# Dead-space multiplication and noise when one carrier type ionises

An electron that starts at rest in a high field must gain the threshold energy before it can ionise. The distance this takes is the dead space $d$. In a thin avalanche layer $d$ is a sizeable part of the thickness, and it changes both the mean gain and its fluctuations. This tutorial derives the two changes from a recurrence over the first ionisation event and applies them to a thin GaAs p-i-n diode.

## 1. Premises and conventions

1. The i-layer carries a uniform field of magnitude $\mathcal E$. Electrons drift towards increasing $x$. Ionisation outside the i-layer is left out of the model.
2. Electrons ionise and holes do not.
3. An electron starting at rest cannot ionise within the distance
$$d=\frac{E_{\rm th}}{e\mathcal E},$$
where $E_{\rm th}$ is the threshold energy and $e>0$ the elementary charge. This takes all the field's work over $d$ as energy gain.
4. Beyond $d$ the electron is *enabled*: it ionises with constant probability $a$ per unit length. The coefficient $a$ refers to enabled electrons.
5. After an ionisation the parent electron and the new electron both start again from rest, and their later histories are independent.
6. One electron enters the layer at rest.

Let $\xi$ be the distance from a start at rest to the next ionisation. Premises 3 and 4 give its probability density and the probability of surviving a distance $w$ without ionising:

$$h(\xi)=\begin{cases}0,&\xi<d\\ a\,e^{-a(\xi-d)},&\xi>d\end{cases}\qquad S(w)=\begin{cases}1,&w<d\\ e^{-a(w-d)},&w>d.\end{cases}$$

The integral that governs everything below is

$$\hat h(p)=\int_0^\infty h(\xi)e^{-p\xi}\,d\xi=\frac{a\,e^{-pd}}{p+a},\qquad p\ge 0. \tag{1}$$

Let $Z(w)$ be the number of electrons leaving a layer of thickness $w$ per injected electron. The mean gain is $m(w)=\langle Z\rangle$, and the excess noise factor is

$$F(w)=\frac{\langle Z^2\rangle}{\langle Z\rangle^2}.$$

This is the factor that enters the noise. If the number of injected electrons is Poisson distributed with mean $\bar n$, the variance of the total output is $\bar n\,(\langle Z^2\rangle-m^2)+\bar n\,m^2=\bar n\,m^2F$.

## 2. Recurrence for the mean gain

Follow the injected electron to its first ionisation. If there is none within $w$, then $Z=1$. If it occurs at $\xi<w$, two electrons start from rest with a distance $w-\xi$ left, so $Z(w)=Z_1(w-\xi)+Z_2(w-\xi)$. Averaging gives

$$m(w)=S(w)+2\int_0^w h(\xi)\,m(w-\xi)\,d\xi. \tag{2}$$

### The growth rate

Look for the number $s>0$ that satisfies $2\hat h(s)=1$. By (1) this reads

$$\boxed{\,s+a=2a\,e^{-sd}\,} \tag{3}$$

The function $2\hat h(p)$ falls continuously from 2 at $p=0$ towards 0 at large $p$, so there is one such $s$.

Multiply (2) by $e^{-sw}$ and write $\mu(w)=e^{-sw}m(w)$:

$$\mu(w)=e^{-sw}S(w)+\int_0^w k(\xi)\,\mu(w-\xi)\,d\xi,\qquad k(\xi)=2h(\xi)e^{-s\xi}.$$

By the choice of $s$, $k$ integrates to one and is a probability density. It is an exponential of rate $s+a$ shifted by $d$, so its mean is $d+1/(s+a)$. The source term $e^{-sw}S(w)$ is non-negative, non-increasing and integrable. Under these conditions the key renewal theorem states that $\mu(w)$ tends to the integral of the source term divided by the mean of $k$. Since $S'=-h$ and $S(0)=1$, integration by parts gives

$$\int_0^\infty e^{-sw}S(w)\,dw=\frac{1-\hat h(s)}{s}=\frac{1}{2s}.$$

Hence, for large $w$,

$$m(w)\to C\,e^{sw},\qquad C=\frac{1}{2s\,[\,d+1/(s+a)\,]}. \tag{4}$$

For $d=0$, equation (3) gives $s=a$ and (4) gives $C=1$, so the gain is $e^{aw}$.

### A direct count that gives the same rate

Because the layer is uniform, $m(x)$ is also the mean number of electrons crossing the plane $x$. For $x>d$, the disabled electrons at $x$ are those that took part in an ionisation within the last distance $d$. There were $m(x)-m(x-d)$ such events on average. Each left two disabled electrons, and none of these has ionised again. The mean number of enabled electrons is therefore

$$m(x)-2\,[m(x)-m(x-d)]=2m(x-d)-m(x),$$

and the mean count grows as

$$\frac{dm}{dx}=a\,[\,2m(x-d)-m(x)\,].$$

Inserting $e^{sx}$ returns (3). The factor 2 arises because an ionisation disables both the parent and the new electron.

### Small dead space

Write (3) as $s=a(2e^{-sd}-1)$ and expand to first order in $d$: $s\approx a(1-2sd)$. Dividing by $as$ and rearranging gives

$$\frac1s\approx\frac1a+2d. \tag{5}$$

The growth length increases by twice the dead space, while the mean distance between ionisations, $d+1/a$, increases by $d$. Since $e^{-sd}\ge 1-sd$, the same algebra with an inequality shows that $1/s\le 1/a+2d$ for every $d$. The right-hand side of (5) is thus an upper bound on the growth length.

### Solution for any dead space

Put $u=s/a$. Equation (3) becomes $(1+u)e^{u\,ad}=2$. Multiplying by $ad\,e^{ad}$ gives

$$ad(1+u)\,e^{ad(1+u)}=2ad\,e^{ad}.$$

With the Lambert function $W_0$, the inverse of $y\mapsto ye^y$ for $y\ge0$, this is solved by

$$u=\frac sa=\frac{W_0(2ad\,e^{ad})}{ad}-1\qquad(d>0). \tag{6}$$

## 3. Recurrence for the fluctuations

The quantity $r(w)=\langle Z(Z-1)\rangle$ is convenient because it vanishes when no ionisation occurs. If the first ionisation is at $\xi$, then

$$Z(Z-1)=Z_1(Z_1-1)+Z_2(Z_2-1)+2Z_1Z_2.$$

The two histories are independent, so $\langle Z_1Z_2\rangle=m^2$. Averaging gives

$$r(w)=2\int_0^w h(\xi)\,\big[\,r(w-\xi)+m(w-\xi)^2\,\big]\,d\xi. \tag{7}$$

Because $\langle Z^2\rangle=r+m$, the noise factor is

$$F=\frac{r}{m^2}+\frac1m. \tag{8}$$

Let $h_n$ be the density of the sum of $n$ independent free paths. Inserting (7) into itself repeatedly gives, for $d>0$,

$$r(w)=\sum_{n\ge1}2^n\int_0^w h_n(\xi)\,m(w-\xi)^2\,d\xi. \tag{9}$$

The sum is finite, since $h_n(\xi)=0$ for $\xi<nd$.

### High-gain limit

Multiply (9) by $e^{-2sw}$:

$$e^{-2sw}r(w)=\sum_{n\ge1}\int_0^w 2^n h_n(\xi)e^{-2s\xi}\,\mu(w-\xi)^2\,d\xi.$$

The free paths are independent, so $\int_0^\infty h_n(\xi)e^{-2s\xi}d\xi=\phi^n$, with

$$\phi=\hat h(2s)=\frac{a\,e^{-2sd}}{2s+a}. \tag{10}$$

Since $\hat h$ decreases, $\phi<\hat h(s)=1/2$. The total weight of the sum is then the convergent geometric series

$$\sum_{n\ge1}(2\phi)^n=\frac{2\phi}{1-2\phi}.$$

The function $\mu(w)$ is bounded and tends to $C$. By dominated convergence, $e^{-2sw}r(w)$ tends to $C^2$ times this weight. Dividing by $\mu^2\to C^2$ gives the limit of $r/m^2$. The term $1/m$ in (8) vanishes because $m$ grows without bound. Therefore

$$\boxed{\,F_\infty=\frac{2\phi}{1-2\phi}\,} \tag{11}$$

### From 2 down to 1

Equation (3) gives $e^{-sd}=(1+u)/2$. Inserting this in (10) and (11),

$$\phi=\frac{(1+u)^2}{4(1+2u)},\qquad F_\infty=\frac{(1+u)^2}{1+2u-u^2}=1+\frac{2}{u^{-2}+2u^{-1}-1}. \tag{12}$$

The same relation gives the dead space in terms of $u$:

$$ad=\frac1u\ln\frac{2}{1+u},\qquad 0<u\le1. \tag{13}$$

Both factors in (13) decrease as $u$ rises. So $u$ falls steadily from 1 towards 0 as $ad$ grows from 0 to infinity. The last form in (12) shows that $F_\infty$ falls together with $u$. Its end values are:

- **No dead space:** $u=1$, $\phi=1/3$ and $F_\infty=2$.
- **Large $ad$:** $u\to0$, $\phi\to1/4$ and $F_\infty\to1$. Here $e^{-sd}\to1/2$, so the mean count doubles once per dead space.

Near $ad=0$, (13) gives $u\approx1-2ad$, and (12) then gives $F_\infty\approx2-4ad$.

Equations (6) and (12) yield these values:

| $ad$ | $s/a$ | $F_\infty$ |
|---|---|---|
| 0 | 1 | 2 |
| 1/4 | 0.685 | 1.49 |
| 1 | 0.375 | 1.17 |
| 4 | 0.140 | 1.03 |

The noise falls because the dead space makes the ionisation distances more regular. The standard deviation of a free path is $1/a$ and its mean is $d+1/a$, so the relative spread is $1/(1+ad)$.

## 4. A layer of finite thickness

The limit (11) holds for large $w$. At finite $w$ the mean gain and the noise factor follow from sums over generations of ionisations.

The mean gain is one plus the mean number of ionisations. An ionisation of generation $n$ ends a chain of $n$ free paths. There are $2^{n-1}$ possible chains, and each is completed within $w$ if the sum of its paths is less than $w$. That sum is $nd$ plus a gamma-distributed length of order $n$ and rate $a$. Hence

$$m(w)=1+\sum_{n\ge1}2^{n-1}P_n\big(a(w-nd)\big),\qquad P_n(y)=1-e^{-y}\sum_{k=0}^{n-1}\frac{y^k}{k!}, \tag{14}$$

with $P_n(y)=0$ for $y\le0$. The density needed in (9) is

$$h_n(\xi)=\frac{a^n(\xi-nd)^{n-1}}{(n-1)!}\,e^{-a(\xi-nd)}\qquad(\xi>nd). \tag{15}$$

Equations (14), (9) and (8) give the gain and noise at any thickness.

For comparison at equal gain, the case $d=0$ is needed too. Then $m=e^{aw}$, and differentiating (7) gives $r'=ar+2am^2$ with $r(0)=0$. The solution is $r=2m^2-2m$, so (8) becomes

$$F_{d=0}=2-\frac1m. \tag{16}$$

## 5. Illustration: a thin GaAs p-i-n diode

Take an i-layer of thickness $w=$ 100 nm with a total potential drop of 8 V across it. The field is 800 kV/cm.

Two model parameters are assumed: a threshold energy $E_{\rm th}=$ 2 eV and an enabled coefficient $a=$ 5 × 10⁵ cm⁻¹, so that $1/a=$ 20.0 nm. The threshold lies above the GaAs band gap of 1.42 eV (300 K, compiled value, Wing 2021), as energy conservation requires for creating an electron–hole pair. The results below belong to this single-carrier model.

**Dead space.** Premise 3 gives $d=$ 25.0 nm, so $w=4d$ and $ad=$ 1.25. A fourth generation would need all four free paths to equal $d$, which has zero probability. The sums therefore stop at $n=3$, and one injected electron can yield at most $2^3=8$ electrons.

**Growth rate.** Equation (6) gives $s/a=$ 0.328, or $1/s=$ 61.0 nm. The first-order formula (5) gives 70.0 nm, which lies above this value as the bound requires.

**Gain.** The three terms of (14) add up as follows:

| Contribution | Value |
|---|---|
| Injected electron | 1 |
| $P_1(3ad)$ | 0.976 |
| $2P_2(2ad)$ | 1.43 |
| $4P_3(ad)$ | 0.526 |
| Mean gain $m$ | 3.93 |

The asymptotic form (4), with $C=$ 0.762, gives 3.92. The two agree within one per cent.

**Noise.** Equation (10) gives $\phi=$ 0.266, and (11) gives the high-gain value $F_\infty=$ 1.14. Evaluating (9) for the finite layer gives $r=$ 13.4, and (8) then gives

$F=$ 1.12.

This lies below $F_\infty$ by less than two per cent of $F_\infty$. At the same mean gain without dead space, (16) would give $F=$ 1.75. In this model the dead space thus reduces the excess $F-1$ from 0.745 to 0.124.

The noise factor of the finite layer with dead space is compared with the value (16) without dead space at the same mean gain, and with the high-gain limit (11), as $a$ varies at fixed $w=$ 100 nm and $d=$ 25.0 nm. The dead space lowers the noise over the whole range shown, and the gap to the case without dead space widens as $a$ grows. The limit $F_\infty$ is far too high at small $a$, where ionisations are few, but comes close to the finite-layer result at large $a$.

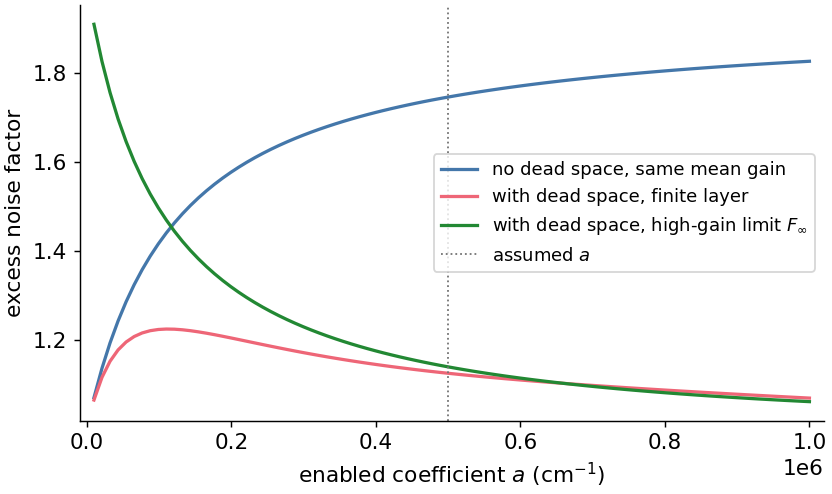

